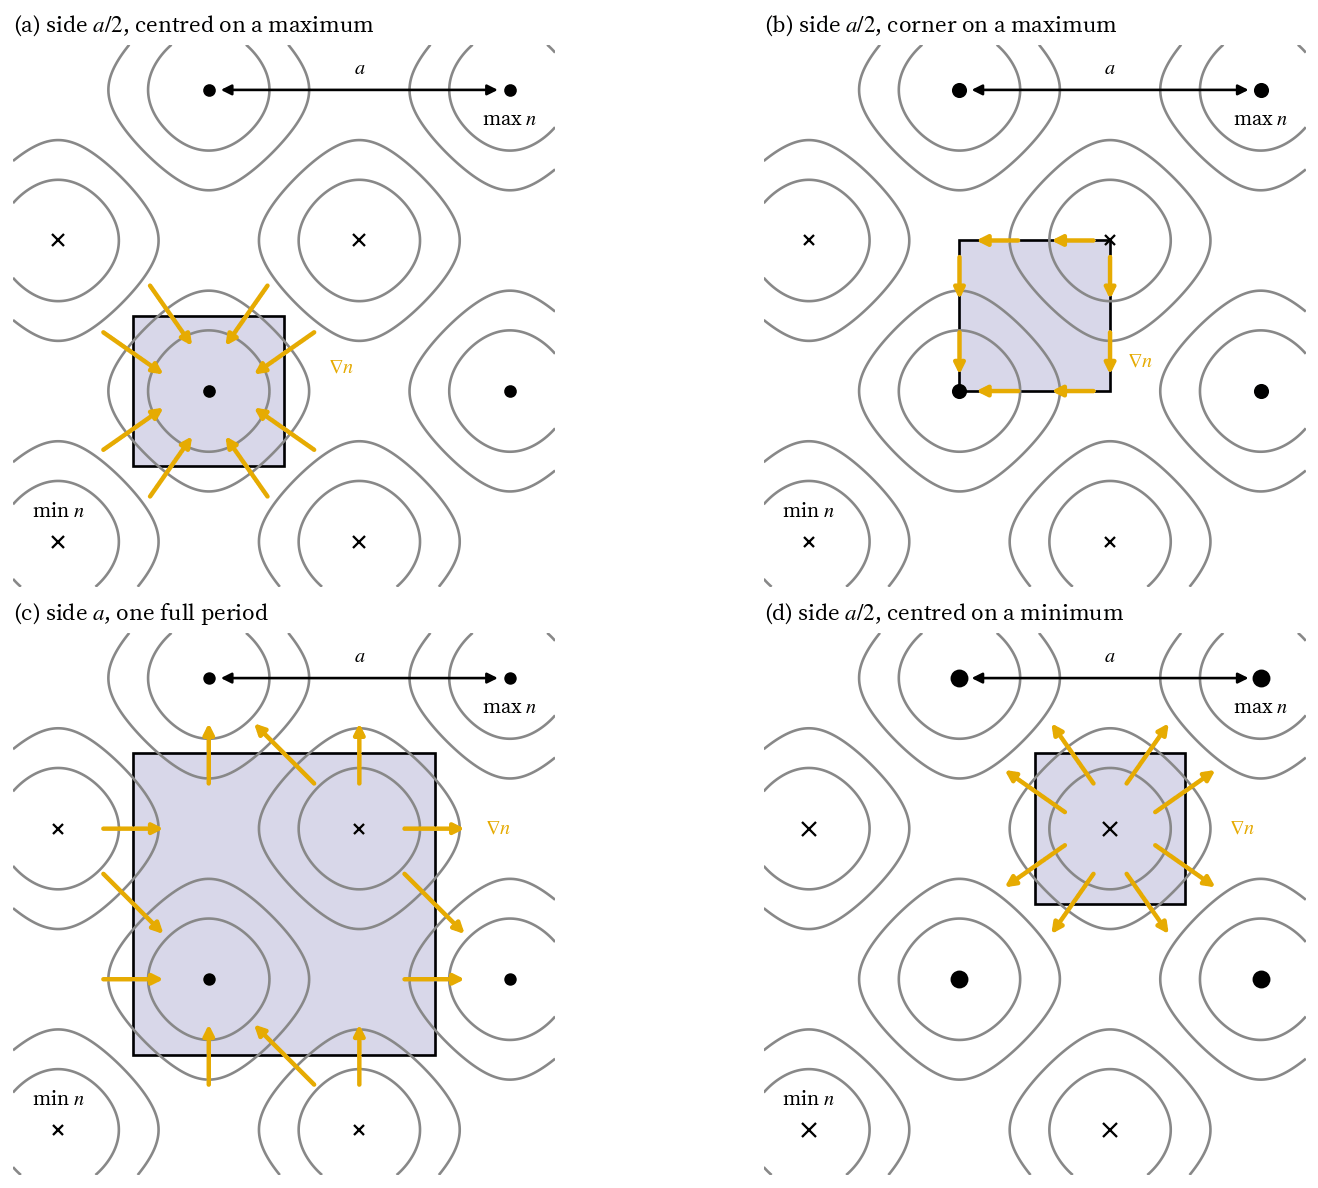

**Panel (a), the dot inside the square.** The grey contours belong to a model electron density, not that of a real crystal: $n=\cos^2\pi x+\cos^2\pi y$, with the period $a$ as the unit of length and nothing changing perpendicular to the page. Two real orbitals, $\cos\pi x$ and $\cos\pi y$, each holding one unit of occupation, produce it. We want the kinetic energy inside a chosen box. With $\hbar=m=1$, each orbital $\phi$ can contribute either $\tfrac12|\nabla\phi|^2$ or $-\tfrac12\phi\nabla^2\phi$ to the energy density. Call the sums $\tau_+$ and $\tau_L$. At this dot both orbitals are flat, so $\tau_+=0$. Both are also strongly curved there, and $\tau_L=\pi^2$. The box has to settle how much of such local disagreement survives integration.

**Panel (a), the right wall.** By the product rule, $\tau_+-\tau_L=\tfrac14\nabla^2n$. The divergence theorem then moves the whole disagreement to the walls:

$$T_+-T_L=\tfrac14\oint\nabla n\cdot d\mathbf S ,$$

where $T_+$ and $T_L$ are the integrals over the box and $d\mathbf S$ points outward. Only the part of a yellow arrow perpendicular to the wall counts. Here that part comes from $\cos^2\pi x$ alone, since $\cos^2\pi y$ doesn't change as you step straight across the wall. The perpendicular slope is therefore the same at every height. Its size is $\pi\sin2\pi x$, which is $\pi$ at this wall, a quarter period from the dot. Four walls of length $\tfrac12$ give a flux of size $4\times\tfrac12\times\pi=2\pi$, so the two energies differ by $\pi/2\approx1.57$ per unit length perpendicular to the page. The arrowheads supply the sign.

**Panel (a), the shaded area.** Is 1.57 a large disagreement? Integrating the two forms over this square gives

$$T_\pm=\frac{\pi^2}{8}\mp\frac{\pi}{4},$$

if $T_-$ stands for $T_L$. That is 0.45 for the squared-gradient form and 2.02 for the Laplacian form, a factor of about 4.5. Same orbitals, same box. A "kinetic energy of this region" quoted without its formula would mean little here.

**Panel (d), the arrowheads.** The box has kept its size and moved from a maximum to a minimum. Compare the heads with those in (a), and give the flux its new sign. The two energies have exchanged their values: the form that gave 0.45 now gives 2.02, and the other way round. Position is therefore a real setting of the method. For a box of this size it can even decide which form comes out larger.

**Panel (b), the left wall.** Look at how the arrows lie relative to this wall. The density is a mirror image of itself across the line, so it can have no slope perpendicular to it. However steep $n$ is along the wall, nothing passes through. The other three walls are mirror lines too, and $T_+=T_L=\pi^2/8\approx1.23$. The side is still $a/2$. Placement alone has removed the disagreement.

**Panel (b), the two marked corners.** Equal integrals don't make equal functions. Near the corner with the dot, $\tau_L$ is the larger. Near the corner with the cross, $\tau_+$ is. The square takes in one quarter of the surroundings of each, and the excesses cancel. Cut it along the diagonal joining its other two corners, and each half would show a disagreement again.

**Panel (c), the left and right walls.** Here the arrows do cross the walls. Choose one on the left and find its partner at the same height on the right. The partners are identical, but the outward normal has reversed between the two walls, so what one contributes the other removes. Top and bottom pair up in the same way. This cancellation needs no mirror lines, only a repeat distance equal to the side of the box. You may slide this box anywhere, and $T_+=T_L$ will hold. That is why the kinetic energy per cell of a periodic crystal can be computed with either form, wherever the cell is taken to begin.

**Panel (a), the empty spot midway between the two dots at the height of the square.** Slide the small square to the right until it is centred here, a distance $a/2$. Its new left wall is the old right wall, whose arrows are already drawn. They haven't turned, but "outward" has, so this wall's contribution changes sign. The new right wall matches it by symmetry. The top and bottom walls contribute as before, because the vertical slope depends only on height. Two walls now let flux in, two let the same amount out, and the total is zero.

So this box is neither a full period nor bounded by mirror lines, and the two energies still agree. The test to apply to any box is the sum over all its walls.